Lifetime of a tunnel oxide under trapezoidal programming pulses

PROBLEM

A model tunnel-oxide capacitor without a floating gate receives a periodic train of flash programming pulses. V(t) denotes the voltage across the oxide. In each period T = 100 µs it

• rises linearly from 0 to the peak V_p = 10 V in t_r = 20 µs,
• stays at V_p for t_p = 10 µs,
• falls linearly to 0 in t_f = 10 µs,
• stays at 0 for the rest of the period.

At constant voltage the time to breakdown follows a power law,

t_DC(V) = t_ref (V_ref/|V|)^n,

with the assumed parameters n = 40 and t_ref = 10 s at V_ref = 11 V. The temperature is the same in all cases.

Defect generation is taken as memoryless: its rate g depends on the instantaneous |V| alone. The fresh oxide has no generated defects, and it breaks down when their number reaches a critical value N_c, which is the same for every waveform.

Find
(a) the lifetime at constant voltage V_p,
(b) the lifetime under the pulse train, and the number of pulses to breakdown,
(c) the share of the damage done by the ramps,
(d) the lifetime under a sine wave of amplitude V_p and period T, centred on 0 V.

SOLUTION

Step 1. From defect generation to a damage sum

At constant voltage the critical number is reached when g(V) t_DC(V) = N_c, so g(V) = N_c/t_DC(V). For a varying voltage, breakdown occurs when the integral of g(V(t)) over time equals N_c. Dividing by N_c gives

∫ dt / t_DC(V(t)) = 1, taken from 0 to t_AC.

Each time interval thus uses up a fraction dt/t_DC of the life. The power law gives 1/t_DC(V) = (|V|/V_p)^n / t_DC(V_p), so one full period uses up the fraction

d = T ⟨(|V|/V_p)^n⟩ / t_DC(V_p),

where ⟨ ⟩ is the average over one period. The sum reaches 1 after 1/d periods, hence

t_AC = T/d = t_DC(V_p) / ⟨(|V|/V_p)^n⟩.

If 1/d is not a whole number, breakdown falls within the period that contains the time T/d. The formula is therefore off by less than one period, here 100 µs.

Step 2. Constant voltage, part (a)

t_DC(V_p) = 10 s × (11 V / 10 V)^40 = 453 s.

Step 3. Average over the trapezoid, part (b)

On the rising ramp V/V_p = t/t_r, and the integral of (t/t_r)^n from 0 to t_r is t_r/(n + 1). The falling ramp gives t_f/(n + 1) in the same way, and the flat top gives t_p. One pulse therefore does as much damage as a constant voltage V_p applied for the effective time

t_eff = t_p + (t_r + t_f)/(n + 1)
= 10 µs + 30 µs / 41
= 10.7 µs.

The average is t_eff/T = 0.107, and the lifetime is

t_AC = t_DC(V_p) T/t_eff = 453 s × 100 µs / 10.7 µs = 4220 s.

The number of pulses is t_AC/T = t_DC(V_p)/t_eff = 4.22 × 10⁷. At fixed pulse shape it does not depend on the pause between pulses, because no damage is done at 0 V.

The width of the pulse at half height, t_p + (t_r + t_f)/2 = 25.0 µs, is the effective time for n = 1. Using it here would make the predicted lifetime too short by a factor of 2.33.

Step 4. Share of the ramps, part (c)

The ramps contribute

(t_eff − t_p)/t_eff = 6.82 %

of the damage. Without them the pulse is a unipolar square wave of duty D = t_p/T = 0.100. The average is then D, and the lifetime is t_DC(V_p)/D = 4530 s.

The part of the ramp damage done below a voltage xV_p is x^(n+1). Below 9.00 V this is 1.33 % of the ramp damage, or 0.0907 % of the whole. If the generation rate there lay anywhere between zero and the power law, the damage per pulse would fall by no more than this last share.

Step 5. Sine wave, part (d)

Since g depends on |V|, both half-waves do equal damage. With θ = 2πt/T, the average of |sin θ|^n follows from the beta function:

⟨|sin θ|^n⟩ = (2/π) ∫ sin^n θ dθ (from 0 to π/2)
= Γ((n + 1)/2) / [√π Γ(n/2 + 1)].

For n = 40 this is Γ(20.5) / [√π Γ(21)] = 0.1254, so

t_sine = 453 s / 0.1254 = 3610 s.

For large n, Stirling's formula turns the average into √(2/(πn)), which gives 0.1262 here, within 1 % of the value above.

The lifetime under the sine wave keeps growing with n, while that under the trapezoidal pulses levels off towards the square-wave value T/t_p, so that the two curves cross. Both are plotted relative to the lifetime at constant voltage V_p, for the fixed times T = 100 µs, t_r = 20 µs, t_p = 10 µs and t_f = 10 µs. At the assumed n = 40 the sine wave still gives the shorter lifetime.

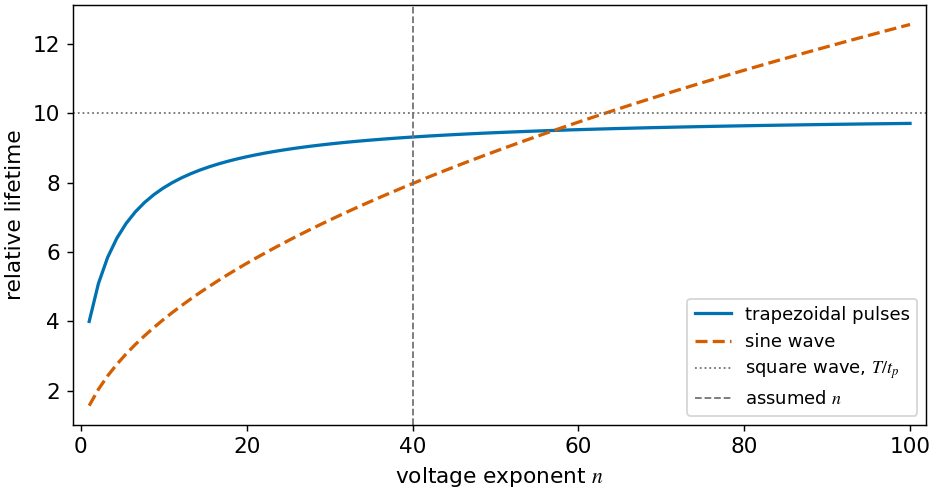

RESULTS

(a) 453 s at constant voltage.
(b) 4220 s under the pulse train, or 4.22 × 10⁷ pulses.
(c) 6.82 % of the damage comes from the ramps.
(d) 3610 s under the sine wave.